# Metal diffusion in crystals with dense internal sinks

**Result.** A metal M dissolves in a semiconductor as a mobile interstitial M$_i$ and as an immobile substitutional atom M$_s$. If dislocations hold the vacancies V and the self-interstitials I at their thermal equilibrium concentrations, and if the exchange between M$_i$ and M$_s$ is in local equilibrium, then $C_s/C_i$ has one value throughout the crystal. The total metal concentration $C=C_i+C_s$ obeys Fick's second law with the constant diffusivity

$$D_\text{eff}=D_i\,\frac{C_i^\text{eq}}{C_i^\text{eq}+C_s^\text{eq}} ,$$

and this value is the same for the kick-out and for the dissociative exchange.

**Conventions and premises.** All concentrations $C$ are numbers per volume. The label eq marks the reference state: a crystal in equilibrium with the external metal source, with V and I at thermal equilibrium. The temperature and the electron density are uniform and constant, so that mass-action constants are uniform and no electric field acts. The solution is dilute. Dislocations absorb and emit V and I but bind no metal. The abbreviation

$$\kappa=\frac{C_s^\text{eq}}{C_i^\text{eq}}$$

is used throughout, so that $D_\text{eff}=D_i/(1+\kappa)$.

## Problem 1. The ratio of the two metal species

The two exchange reactions are

$$\text{kick-out: } \mathrm{M}_i\rightleftharpoons \mathrm{M}_s+\mathrm{I},\qquad \text{dissociative: } \mathrm{M}_i+\mathrm{V}\rightleftharpoons \mathrm{M}_s .$$

Find $C_s/C_i$ for each reaction in local equilibrium, first for arbitrary $C_I$ and $C_V$, then for a crystal whose dislocations pin both.

### Solution

**Answer.**

$$\frac{C_s}{C_i}=\kappa\,\frac{C_I^\text{eq}}{C_I}\ \text{(kick-out)},\qquad \frac{C_s}{C_i}=\kappa\,\frac{C_V}{C_V^\text{eq}}\ \text{(dissociative)} .$$

With $C_I=C_I^\text{eq}$ and $C_V=C_V^\text{eq}$ both give $C_s/C_i=\kappa$.

**Proof.** The law of mass action for the kick-out reaction states that $C_sC_I/C_i$ is a constant at fixed temperature and electron density. The reference state satisfies the same law, which fixes the constant:

$$\frac{C_sC_I}{C_i}=\frac{C_s^\text{eq}C_I^\text{eq}}{C_i^\text{eq}}=\kappa\,C_I^\text{eq}.$$

Division by $C_I$ gives the first formula. For the dissociative reaction the constant quantity is

$$\frac{C_s}{C_iC_V}=\frac{C_s^\text{eq}}{C_i^\text{eq}C_V^\text{eq}}=\frac{\kappa}{C_V^\text{eq}},$$

and multiplication by $C_V$ gives the second.

If both reactions are in equilibrium at once, the two formulas must agree, which requires $C_IC_V=C_I^\text{eq}C_V^\text{eq}$. The pinned values fulfil this condition, so the two reactions can act together without changing the ratio. ∎

## Problem 2. One diffusion equation for the total metal

Let $G$ be the net rate per volume at which M$_i$ turns into M$_s$. Derive the equation for $C$ when $C_s=\kappa C_i$. Then find the profile and the uptake per area $Q$ of an initially metal-free half-space $x>0$ whose surface is held at the reference state from $t=0$.

### Solution

**Answer.**

$$\frac{\partial C}{\partial t}=D_\text{eff}\frac{\partial^2C}{\partial x^2},\qquad D_\text{eff}=\frac{D_i}{1+\kappa},$$

$$C=(C_i^\text{eq}+C_s^\text{eq})\,\operatorname{erfc}z,\quad z=\frac{x}{2\sqrt{D_\text{eff}t}},\qquad Q=2\sqrt{\frac{D_i\,C_i^\text{eq}(C_i^\text{eq}+C_s^\text{eq})\,t}{\pi}} .$$

**Proof.** The balances of the two species are

$$\frac{\partial C_i}{\partial t}=D_i\frac{\partial^2C_i}{\partial x^2}-G,\qquad \frac{\partial C_s}{\partial t}=G .$$

Their sum is free of $G$, hence free of the mechanism:

$$\frac{\partial C}{\partial t}=D_i\frac{\partial^2C_i}{\partial x^2}.$$

Since $C=(1+\kappa)C_i$ with constant $\kappa$, the right side equals $D_i/(1+\kappa)$ times $\partial^2C/\partial x^2$. Insertion of $\kappa$ gives the form stated at the head of this entry.

For the half-space, differentiation of the error function gives

$$\frac{\partial}{\partial t}\operatorname{erfc}z=\frac{z\,e^{-z^2}}{\sqrt\pi\,t},\qquad \frac{\partial^2}{\partial x^2}\operatorname{erfc}z=\frac{z\,e^{-z^2}}{\sqrt\pi\,D_\text{eff}t},$$

so the stated profile solves the equation. It equals $C_i^\text{eq}+C_s^\text{eq}$ at $x=0$ and tends to zero for $t\to0$ at every $x>0$.

The uptake is the integral of the profile over depth. Integration by parts gives

$$\int_0^\infty\operatorname{erfc}z\,dz=\frac{2}{\sqrt\pi}\int_0^\infty z\,e^{-z^2}dz=\frac1{\sqrt\pi},$$

and therefore $Q=2(C_i^\text{eq}+C_s^\text{eq})\sqrt{D_\text{eff}t/\pi}$. Moving the prefactor under the root and inserting $D_\text{eff}$ leaves the product $D_iC_i^\text{eq}(C_i^\text{eq}+C_s^\text{eq})$. ∎

At fixed $D_i$ and $C_i^\text{eq}$, a larger $C_s^\text{eq}$ thus makes the profile shallower and the uptake larger.

## Problem 3. The same exchange without sinks

Remove the dislocations and let every V or I stay where the exchange leaves it, without recombination. Before the metal arrives, $C_V=C_V^\text{eq}$ and $C_I=C_I^\text{eq}$. Find $C_s(C_i)$ and the diffusivity of the total metal for each mechanism acting alone.

### Solution

**Answer.** The diffusivity is $D(C)=D_i/(1+dC_s/dC_i)$. For the dissociative exchange

$$C_s=\frac{\kappa C_i}{1+\kappa C_i/C_V^\text{eq}},\qquad \frac{dC_s}{dC_i}=\frac{\kappa}{(1+\kappa C_i/C_V^\text{eq})^2},$$

and for the kick-out exchange

$$C_s=\frac{C_I^\text{eq}}2\left(\sqrt{1+\frac{4\kappa C_i}{C_I^\text{eq}}}-1\right),\qquad \frac{dC_s}{dC_i}=\frac{\kappa}{\sqrt{1+4\kappa C_i/C_I^\text{eq}}} .$$

**Proof.** Each dissociative event that forms M$_s$ consumes one vacancy, so $C_V=C_V^\text{eq}-C_s$. Problem 1 then gives

$$C_s=\kappa C_i\left(1-\frac{C_s}{C_V^\text{eq}}\right),$$

which is linear in $C_s$ and has the stated solution. Each kick-out event that forms M$_s$ creates one self-interstitial, so $C_I=C_I^\text{eq}+C_s$ and

$$C_s\left(1+\frac{C_s}{C_I^\text{eq}}\right)=\kappa C_i .$$

The positive root of this quadratic equation is the stated one.

The summed balance of Problem 2 still holds. With $\partial C_i/\partial x=(dC_i/dC)\,\partial C/\partial x$ it becomes

$$\frac{\partial C}{\partial t}=\frac{\partial}{\partial x}\left(D(C)\frac{\partial C}{\partial x}\right),\qquad D(C)=D_i\frac{dC_i}{dC}=\frac{D_i}{1+dC_s/dC_i}.$$

∎

For equal defect concentrations and $y=\kappa C_i/C_V^\text{eq}>0$, the two slopes are $\kappa/(1+y)^2$ and $\kappa/\sqrt{1+4y}$. They differ because $(1+y)^4>1+4y$. In this closed crystal the diffusivity depends on the mechanism and on the concentration. The pinning of V and I removes both dependences.

How does the diffusivity of the total metal change with concentration when the sinks are missing? The plot shows $D/D_i$ against $y$ for an assumed ratio $\kappa=$ 6 and equal defect concentrations $C_V^\text{eq}=C_I^\text{eq}$. Without sinks both curves rise from near the pinned value towards $D/D_i=1$, the dissociative one more steeply, while with pinned V and I the diffusivity stays at $D_\text{eff}$ for either exchange.

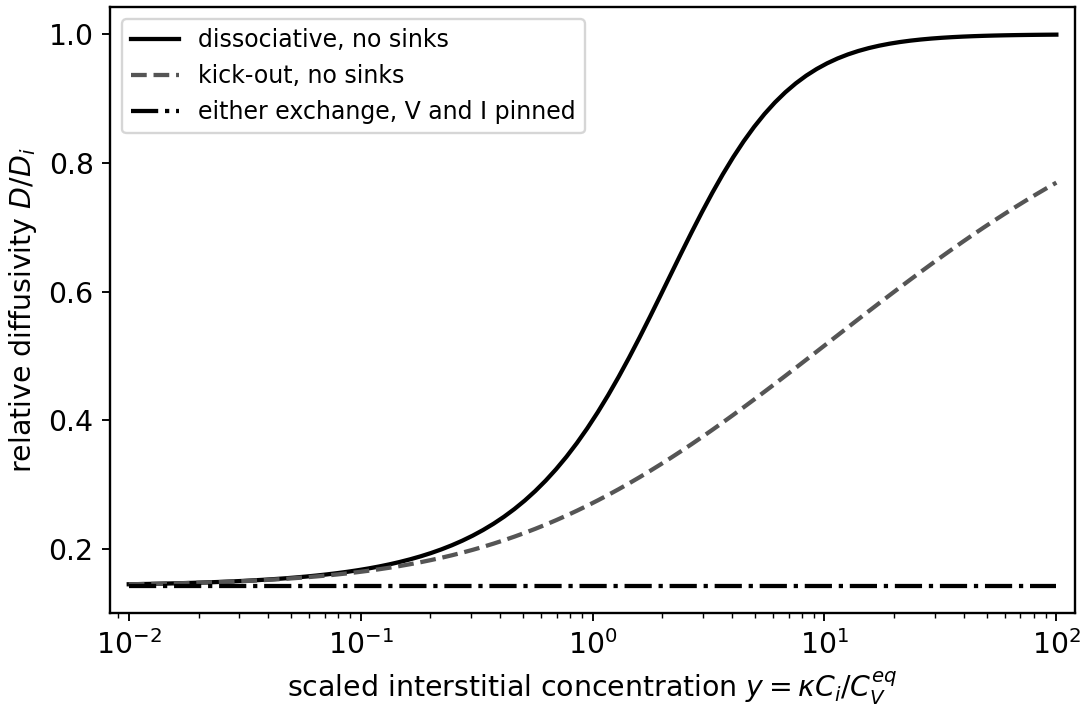

## Problem 4. How fast the exchange must be

With V and I pinned, the exchange has the linear rate $G=k_fC_i-k_bC_s$, in which $k_f$ and $k_b$ contain the pinned defect concentrations.

(a) Find the slow decay rate $\lambda$ of a disturbance proportional to $\cos(qx)\,e^{-\lambda t}$, to second order in $D_iq^2$.

(b) Find the mean square displacement along $x$ of a metal atom that starts as an interstitial.

### Solution

**Answer.** Equilibrium requires $k_f=\kappa k_b$. With this,

$$\lambda\simeq D_\text{eff}q^2(1-\varepsilon),\qquad \varepsilon=\frac{\kappa}{1+\kappa}\,\frac{D_\text{eff}q^2}{k_b},$$

$$\langle x^2\rangle=2D_\text{eff}\,t+2D_i\frac{\kappa}{1+\kappa}\,\frac{1-e^{-St}}{S},\qquad S=k_f+k_b .$$

**Proof of (a).** In the reference state $G=0$, hence $k_f/k_b=C_s^\text{eq}/C_i^\text{eq}=\kappa$. With $a=D_iq^2$, the amplitudes of the disturbance satisfy

$$(a+k_f-\lambda)\,C_i-k_bC_s=0,\qquad -k_fC_i+(k_b-\lambda)\,C_s=0 .$$

A nonzero solution requires a vanishing determinant:

$$\lambda^2-(a+S)\lambda+ak_b=0 .$$

The smaller root is

$$\lambda=\tfrac12\left[a+S-\sqrt{(a+S)^2-4ak_b}\right]=\frac{k_b}{S}\,a-\frac{k_bk_f}{S^3}\,a^2+O(a^3).$$

Since $k_b/S=1/(1+\kappa)$, the first term is $D_\text{eff}q^2$. The second term divided by the first has the magnitude $\varepsilon=ak_f/S^2$. Insertion of $k_f=\kappa k_b$ and $a=(1+\kappa)D_\text{eff}q^2$ gives the stated form.

**Proof of (b).** Let $p$ be the probability that the atom is interstitial. It obeys $dp/dt=-k_fp+k_b(1-p)$ with $p(0)=1$, so

$$p=\frac{1}{1+\kappa}+\frac{\kappa}{1+\kappa}\,e^{-St}.$$

Multiplying the summed balance of Problem 2 by $x^2$ and integrating twice by parts over all $x$ gives $d\langle x^2\rangle/dt=2D_ip$. Integration from 0 to $t$ gives the result. ∎

The first term of $\langle x^2\rangle$ grows without limit, while the second stays below $2D_i\kappa/[(1+\kappa)S]$. Hence $\langle x^2\rangle/(2t)$ tends to $D_\text{eff}$ for $t\to\infty$.

## Problem 5. How dense the dislocations must be

Straight dislocations of density $\rho$ run parallel to the diffusion direction. Each serves a cylinder of radius $R$ with $\pi R^2\rho=1$ and holds $C_V=C_V^\text{eq}$ at its core radius $r_0$. The dissociative exchange consumes vacancies at the rate $g=\partial C_s/\partial t$ per volume, taken as uniform across the cylinder. Vacancies move radially and in a quasi-steady way. Find the largest relative vacancy deficit $\delta$ in the cylinder, and the largest $g$ over depth for the profile of Problem 2.

### Solution

**Answer.**

$$\delta=\frac{g}{2D_VC_V^\text{eq}}\left[R^2\ln\frac{R}{r_0}-\frac{R^2-r_0^2}{2}\right],\qquad g_\text{max}=\frac{C_s^\text{eq}}{\sqrt{2\pi e}\;t}.$$

**Proof.** Let $u(r)=C_V^\text{eq}-C_V$. The steady balance of vacancies is

$$\frac{D_V}{r}\frac{d}{dr}\left(r\frac{du}{dr}\right)=-g .$$

By symmetry no vacancies cross the outer boundary, so $du/dr=0$ at $r=R$. One integration gives

$$\frac{du}{dr}=\frac{g}{2D_V}\,\frac{R^2-r^2}{r},$$

which is positive for $r<R$. The deficit therefore grows outwards and is largest at $R$. Integration from $r_0$, where $u=0$, to $R$ gives $u(R)$, and division by $C_V^\text{eq}$ gives $\delta$.

For $C_s=C_s^\text{eq}\operatorname{erfc}z$, Problem 2 gives $g=C_s^\text{eq}\,z\,e^{-z^2}/(\sqrt\pi\,t)$. The factor $z\,e^{-z^2}$ has its maximum at $z=1/\sqrt2$, where it equals $1/\sqrt{2e}$. This yields $g_\text{max}$. ∎

By Problem 1 the ratio $C_s/C_i$ at the outer boundary is $\kappa(1-\delta)$. For the kick-out exchange the excess of self-interstitials obeys the same equation and boundary conditions, so $\delta$ becomes their relative excess once $D_V$ and $C_V^\text{eq}$ are replaced by $D_I$ and $C_I^\text{eq}$. The ratio is then $\kappa/(1+\delta)$.

## Problem 6. Copper in dislocated germanium

A thick germanium crystal with 10⁷ dislocations per cm$^2$ is in contact with a copper source on one face for 900 s at 700 °C. Treat it as a model half-space with the assumed parameters below and with dissociative exchange, also assumed.

| Assumed parameter | Value |
|---|---|
| $D_i$ | 3 × 10⁻⁵ cm$^2$/s |
| $C_i^\text{eq}$ | 10¹⁵ cm$^{-3}$ |
| $C_s^\text{eq}$ | 6 × 10¹⁵ cm$^{-3}$ |
| $D_V$ | 10⁻⁶ cm$^2$/s |
| $C_V^\text{eq}$ | 10¹⁴ cm$^{-3}$ |
| $k_b$ | 1 s$^{-1}$ |
| $r_0$ | 1 nm |

Find $D_\text{eff}$, the total copper concentration at a depth of 1 mm, the depth at which it has fallen to one tenth of the surface value, and the uptake. Check the two premises of fast exchange and dense sinks.

### Solution

**Answer.** In this model $D_\text{eff}$ is 4.29 × 10⁻⁶ cm$^2$/s. The concentration at the given depth is 1.78 × 10¹⁵ cm$^{-3}$, the tenth-value depth is 1.44 mm, and the uptake is 4.91 × 10¹⁴ cm$^{-2}$. Both premises are met to better than one percent at the end of the anneal, by the measures $\varepsilon$ and $\delta$.

**Calculation.** The ratio $\kappa$ is 6, so the effective diffusivity is $D_i$ divided by 7. The diffusion length $2\sqrt{D_\text{eff}t}$ is 1.24 mm. The concentration at the given depth follows from $z=$ 0.805 and the surface value 7.00 × 10¹⁵ cm$^{-3}$. The tenth-value depth follows from the root $z=$ 1.16 of $\operatorname{erfc}z=1/10$. The uptake is the last formula of Problem 2.

**Exchange.** Take $1/q$ equal to the diffusion length, so that $D_\text{eff}q^2=1/(4t)$. Problem 4 then gives

$$\varepsilon=\frac{\kappa}{1+\kappa}\,\frac{1}{4k_bt},$$

which is 0.0238 %.

**Sinks.** The cylinder radius $R=1/\sqrt{\pi\rho}$ is 1.78 µm. At the end of the anneal, $g_\text{max}$ is 1.61 × 10¹² cm$^{-3}$ s$^{-1}$, and the largest relative vacancy deficit is 0.179 %. Because $g_\text{max}$ is proportional to $1/t$, the same estimate reaches one percent at the earlier time 161 s.

**Comparison with the closed crystal.** At the surface, where $C_i=C_i^\text{eq}$, Problem 3 gives a substitutional concentration of

$$C_s=\frac{C_s^\text{eq}}{1+C_s^\text{eq}/C_V^\text{eq}},$$

or 9.84 × 10¹³ cm$^{-3}$. With the dislocations present it is $C_s^\text{eq}$, larger by the factor 61. The dislocations supply the vacancies for this difference.

**Independence of the mechanism.** The values of $D_\text{eff}$, the profile and the uptake contain $D_i$, $C_i^\text{eq}$ and $C_s^\text{eq}$ but no vacancy or self-interstitial parameter. A kick-out model with the same three values and pinned self-interstitials gives the same copper profile.